\section*{Exponential precursor depletion along a loaded tube}

In a hot-wall batch reactor for low-pressure chemical vapour deposition, the gas gives up precursor to each surface it passes, so downstream wafers receive a leaner mixture. For dilute first-order deposition in isothermal plug flow, the precursor concentration falls as
\begin{equation}
c(z)=c_0\,e^{-\lambda z},\qquad \lambda=\frac{k\,(a_t+E\,a_w)}{Q}.
\label{eq:result}
\end{equation}
Here $k$ is the surface rate constant, $a_t$ and $a_w$ are the tube and wafer areas per unit length, $E$ is the wafer effectiveness factor and $Q$ is the volumetric flow at reactor conditions. We derive this first from continuum balances and then from the survival statistics of single molecules.

\subsection*{Model and conventions}

A tube of inner radius $R_t$ holds $N$ coaxial wafers of radius $R$ and thickness $w$ at pitch $s$. The gap between neighbours is $g=s-w$, and the load has length $L=Ns$. Gas flows through the annulus between the wafer edges and the tube, of cross-section $A=\pi(R_t^2-R^2)$. The precursor enters the gaps by diffusion, with constant diffusivity $D$.

The tube wall and both faces of each wafer are coated. The outer faces of the end wafers are treated like the inner ones, and the wafer edges and the boat are left out of the model. Hence
\begin{equation}
a_t=2\pi R_t,\qquad a_w=\frac{2\pi R^2}{s}.
\label{eq:areas}
\end{equation}

The coordinate $z$ runs downstream from the start of the load. Concentrations are number densities: $c(z)$ is the value in the annulus, and $c_0=c(0)$. First order means that a surface exposed to a concentration $c$ consumes $kc$ molecules per unit area and time, so $k$ is a velocity. The factor $E$ is the consumption of a wafer divided by what it would consume with $c(z)$ over the whole of both faces.

For an ideal gas, a flow $Q_s$ metered at temperature $T_s$ and pressure $p_s$ becomes
\begin{equation}
Q=Q_s\,\frac{T}{T_s}\,\frac{p_s}{p}
\label{eq:flow}
\end{equation}
at the reactor temperature $T$ and pressure $p$. The precursor is silane in nitrogen, and the surface reaction is $\mathrm{SiH_4\to Si+2\,H_2}$. Each event adds one net molecule to the gas, so an inlet mole fraction $x_0$ raises the flow by at most a factor $1+x_0$. Dilute means the limit $x_0\to0$, in which $Q$ is constant.

Plug flow means that $c$ is uniform over the annulus cross-section and that the precursor moves along it at the single speed $u=Q/A$, without axial diffusion.

\subsection*{First derivation: continuum balances}

\paragraph{Diffusion between two wafers.}
Let $c_g(r)$ be the concentration in a gap at radius $r$, taken as uniform across the gap width. The outward diffusive flow through the cylinder of radius $r$ is $-2\pi r g D\,dc_g/dr$. A ring of width $dr$ has two reacting faces and consumes $4\pi r k c_g\,dr$. In the steady state the net inflow equals this consumption:
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\frac{dc_g}{dr}\right)=\frac{\phi^2}{R^2}\,c_g,
\qquad \phi^2=\frac{2kR^2}{Dg}.
\label{eq:gap}
\end{equation}
The number $\phi$ is the Thiele modulus. Equation~\eqref{eq:gap} is the modified Bessel equation of order zero, with solutions $I_0$ and $K_0$. Since $K_0$ diverges on the axis, the bounded solution with $c_g(R)=c$ is
\begin{equation}
c_g(r)=c\,\frac{I_0(\phi r/R)}{I_0(\phi)}.
\label{eq:profile}
\end{equation}

Using $I_0'=I_1$, the flow into the gap through its rim is
\begin{equation}
W=2\pi RgD\left.\frac{dc_g}{dr}\right|_{R}
=2\pi gD\,\frac{\phi I_1(\phi)}{I_0(\phi)}\,c.
\label{eq:rim}
\end{equation}
All of it is consumed on the two faces, which would take $2\pi R^2kc$ at the rim concentration. Dividing, and substituting $gD=2kR^2/\phi^2$, gives
\begin{equation}
E=\frac{W}{2\pi R^2kc}=\frac{2I_1(\phi)}{\phi\,I_0(\phi)}.
\label{eq:Ebessel}
\end{equation}
The concentration has cancelled, so $E$ is the same for every wafer.

\paragraph{Balance along the annulus.}
Take a slice of length $\Delta z$ over which $c$ changes little, and spread the gaps evenly along it. The flow brings in $Qc(z)$ and carries out $Qc(z+\Delta z)$. The tube wall consumes $ka_tc\,\Delta z$. The $\Delta z/s$ gaps consume $W\Delta z/s$, which is $kEa_wc\,\Delta z$ by Eqs.~\eqref{eq:areas} and~\eqref{eq:Ebessel}. Dividing the balance by $\Delta z$ and passing to the limit gives
\begin{equation}
Q\frac{dc}{dz}=-k\,(a_t+Ea_w)\,c.
\label{eq:axial}
\end{equation}
The coefficients are constant, so separation of variables yields
\begin{equation}
\ln\frac{c(z)}{c_0}=-\frac{k\,(a_t+Ea_w)\,z}{Q},
\end{equation}
which is Eq.~\eqref{eq:result}.

\subsection*{Second derivation: survival of a molecule}

This route finds the probability that a molecule reaches $z$ without being captured by a surface. It uses the random walk of a non-reacting molecule and weights each walk by its chance of survival.

\paragraph{Capture in a gap.}
A patch of gap with base area $\sigma$ holds $c_g\sigma g$ molecules and captures $2\sigma kc_g$ of them per unit time. Each molecule is therefore captured at the rate
\begin{equation}
\kappa=\frac{2k}{g},
\end{equation}
whatever its radial position. It survives a stay of duration $t$ with probability $e^{-\kappa t}$, whichever path it takes.

For bookkeeping, let a captured molecule continue its walk as a ghost until it reaches the rim, where it is removed. Live molecules and ghosts together behave as a non-reacting gas fed at the rim, and in the steady state they fill the gap uniformly at concentration $c$. Captures are proportional to the number of live molecules, so $E$ is the live fraction of this population.

\paragraph{Ages in a gap.}
Define the age of a molecule as the time since it last entered the gap. Those older than $t$ were already inside a time $t$ ago, uniformly distributed, and have not reached the rim since. Their fraction $S(t)$ is thus the probability that a walker started at a random point of the disc is still inside after time $t$.

The probability density of such a walker obeys the diffusion equation with an absorbing rim. Its modes are $J_0(j_nr/R)$, where $j_n$ is the $n$th positive zero of the Bessel function $J_0$, and they decay at the rates $Dj_n^2/R^2$. The uniform starting density has the Fourier--Bessel expansion
\begin{equation}
1=\sum_{n=1}^{\infty}\frac{2\,J_0(j_nr/R)}{j_nJ_1(j_n)},\qquad r<R.
\end{equation}
The mean of the $n$th mode over the disc is $2J_1(j_n)/j_n$, so
\begin{equation}
S(t)=\sum_{n=1}^{\infty}\frac{4}{j_n^2}\exp\left(-\frac{Dj_n^2t}{R^2}\right).
\end{equation}

The ages have probability density $-dS/dt$, and a molecule of age $t$ is live with probability $e^{-\kappa t}$. Integrating term by term, with $\kappa R^2/D=\phi^2$, gives
\begin{equation}
E=\int_0^\infty\left(-\frac{dS}{dt}\right)e^{-\kappa t}\,dt
=\sum_{n=1}^{\infty}\frac{4}{j_n^2+\phi^2}.
\label{eq:Eseries}
\end{equation}
To sum the series, take the logarithmic derivative of the product formula for $I_0$:
\begin{equation}
I_0(\phi)=\prod_{n=1}^{\infty}\left(1+\frac{\phi^2}{j_n^2}\right)
\quad\Longrightarrow\quad
\frac{I_1(\phi)}{I_0(\phi)}=\sum_{n=1}^{\infty}\frac{2\phi}{j_n^2+\phi^2}.
\end{equation}
Multiplying by $2/\phi$ shows that Eqs.~\eqref{eq:Eseries} and~\eqref{eq:Ebessel} are the same function.

\paragraph{Passage along the tube.}
Give each molecule a clock that runs while it is in the annulus and stops while it is in a gap. A molecule leaves a gap at the axial position where it entered, so these visits do not advance it. On reaching $z$, its clock reads $\tau=z/u=Az/Q$.

Per unit length of tube, the annulus holds $Ac$ live molecules and the gaps hold $\pi R^2gEc/s$. The wall captures $ka_tc$ per unit time, and each live molecule in a gap is captured at the rate $\kappa$. Every capture removes a molecule that was travelling in the annulus, so the capture probability per unit clock time is
\begin{equation}
\nu=\frac{ka_tc+\kappa\pi R^2gEc/s}{Ac}=\frac{k\,(a_t+Ea_w)}{A}.
\end{equation}

Divide $\tau$ into $M$ equal intervals. A molecule has no memory, so its chance of surviving each one is $1-\nu\tau/M$ to first order in the interval, and these chances multiply:
\begin{equation}
P(z)=\lim_{M\to\infty}\left(1-\frac{\nu\tau}{M}\right)^{M}=e^{-\nu\tau}
=\exp\left[-\frac{k\,(a_t+Ea_w)\,z}{Q}\right].
\end{equation}
Of the $Qc_0$ molecules that enter per unit time, $Qc_0P(z)$ pass the plane $z$. This flow equals $Qc(z)$, which gives Eq.~\eqref{eq:result} again. The area $A$ has cancelled in the product $\nu\tau$.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes describe a steady, dilute gas at uniform temperature and pressure, flowing past evenly spaced wafers. The reaction is irreversible and first order, with the same $k$ on tube and wafers, no inhibition by hydrogen and no gas-phase reaction. The gas in the gaps is stagnant and uniform across their width, which is the limit $kg/D\ll1$. The annulus is mixed over its cross-section. The wafer stack is treated as continuous along $z$, which requires $\lambda s\ll1$.

\paragraph{The balance route.}
This route assumes smooth concentration fields, Fick's law in the gaps and an axial flow of precursor equal to $Qc$. First-order kinetics makes $E$ independent of $c$ and Eq.~\eqref{eq:axial} linear.

The premise on axial transport can be quantified by adding the diffusive flow $-AD\,dc/dz$ in the annulus. The balance becomes $Dc''-uc'-u\lambda c=0$, where primes denote $z$ derivatives. Its decaying solution $e^{-\lambda_Dz}$ has $D\lambda_D^2+u\lambda_D=u\lambda$, so
\begin{equation}
\lambda_D=\frac{2\lambda}{1+\sqrt{1+4\lambda D/u}}.
\label{eq:dispersion}
\end{equation}
The plug-flow decay constant is recovered for $\lambda D/u\ll1$.

\paragraph{The survival route.}
This route assumes independent molecules without memory, Brownian motion in the gaps and a stationary distribution of ages. First-order kinetics enters as a capture rate $\kappa$ that depends on neither position nor the other molecules, which separates survival from the walk.

Plug flow enters as the premise that all molecules cross the load in the same clock time, $AL/Q$. If the clock times are instead spread about that mean, with $\nu$ unchanged, Jensen's inequality for the convex exponential gives
\begin{equation}
\left\langle e^{-\nu\tau}\right\rangle\ge e^{-\nu\langle\tau\rangle}=e^{-\lambda L}.
\end{equation}
For a given $\nu$ and mean clock time, plug flow therefore gives the greatest depletion at the outlet.

\subsection*{Example: polysilicon on 100 wafers}

Take $N=100$, $R=100$~mm, $w=0.75$~mm, $s=6$~mm and $R_t=140$~mm. The reactor runs at 900~K and 100~Pa, with a silane mole fraction $x_0=0.02$ at the start of the load. The total flow is $Q_s=30$~cm$^3$/s, metered at 273.15~K and 101325~Pa.

The assumed model parameters are $k=1$~cm/s, $D=0.1$~m$^2$/s and a film density $n_f=50$ atoms per nm$^3$. The results below belong to this model.

Equations~\eqref{eq:areas} and~\eqref{eq:flow} give $a_t=0.880$~m, $a_w=10.5$~m and $Q=0.100$~m$^3$/s. The Thiele modulus is $\phi=0.617$, so $E=0.955$ and $\lambda=1.09$~m$^{-1}$. The groups in the premises are $kg/D=0.000525$, $\lambda s=0.0065$ and $\lambda D/u=0.033$. Equation~\eqref{eq:dispersion} then gives $\lambda_D/\lambda=0.969$.

The fraction of silane consumed in the load is $X=1-e^{-\lambda L}$, here 47.9\,\%. Wafer $i$ sits at $z_i=(i-\tfrac12)s$ and gains one silicon atom per molecule captured. After a time $t_d$ its mean film thickness is
\begin{equation}
h_i=\frac{kEc_0t_d}{n_f}\,e^{-\lambda z_i},\qquad c_0=\frac{x_0p}{k_BT},
\end{equation}
where $k_B$ is the Boltzmann constant. For $t_d=3600$~s, the first wafer gains 110~nm and the last 57.9~nm. By Eq.~\eqref{eq:profile}, the ratio of centre to edge thickness on each wafer is $1/I_0(\phi)=0.911$.

Eliminating $\lambda$ ties the uniformity along the load to the conversion:
\begin{equation}
\frac{h_N}{h_1}=e^{-\lambda(N-1)s}=(1-X)^{(N-1)/N}.
\end{equation}
Holding the thickness drop from first to last wafer to 5\,\% therefore limits the conversion to 5.05\,\%. At the same temperature, pressure and geometry, this takes 12.6 times the present flow.

The plot below shows the relative thickness $h_i/h_1=e^{-\lambda(i-1)s}$ along the load for the present flow and for 2, 4 and 12.6 times that flow, with temperature, pressure and geometry held fixed. Since $\lambda\propto1/Q$, the profile flattens as the flow rises. The last wafer gains 52.4\,\% of the thickness of the first at the present flow, and reaches the required 95\,\% only at the highest of the four flows.

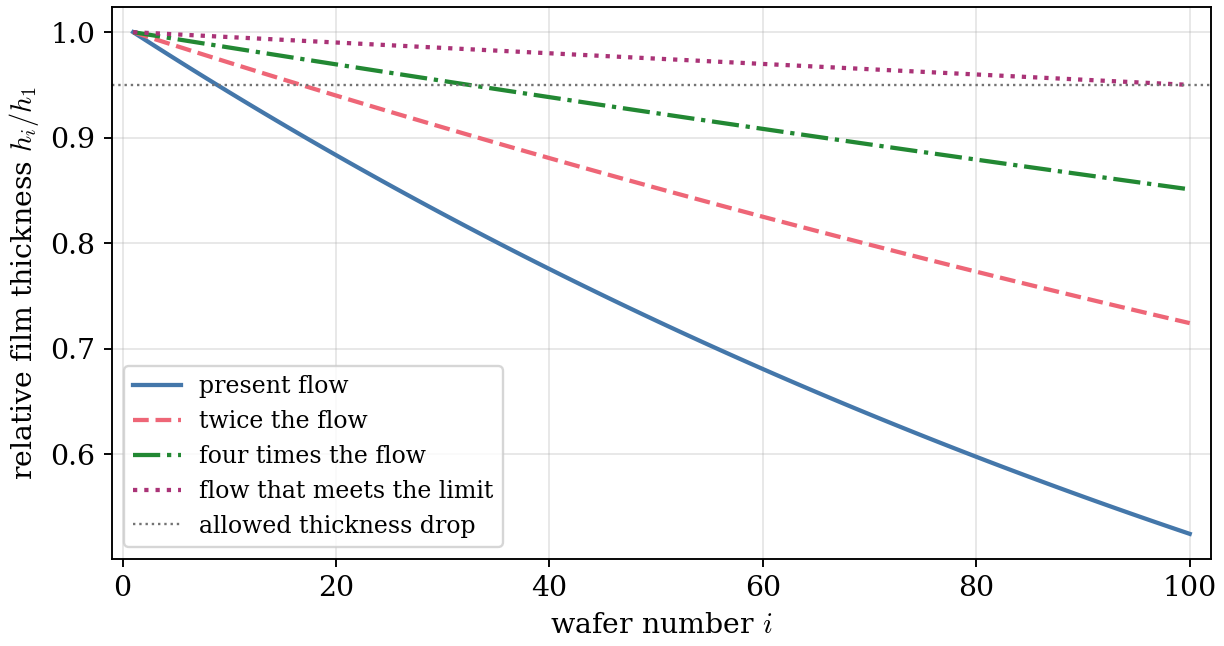

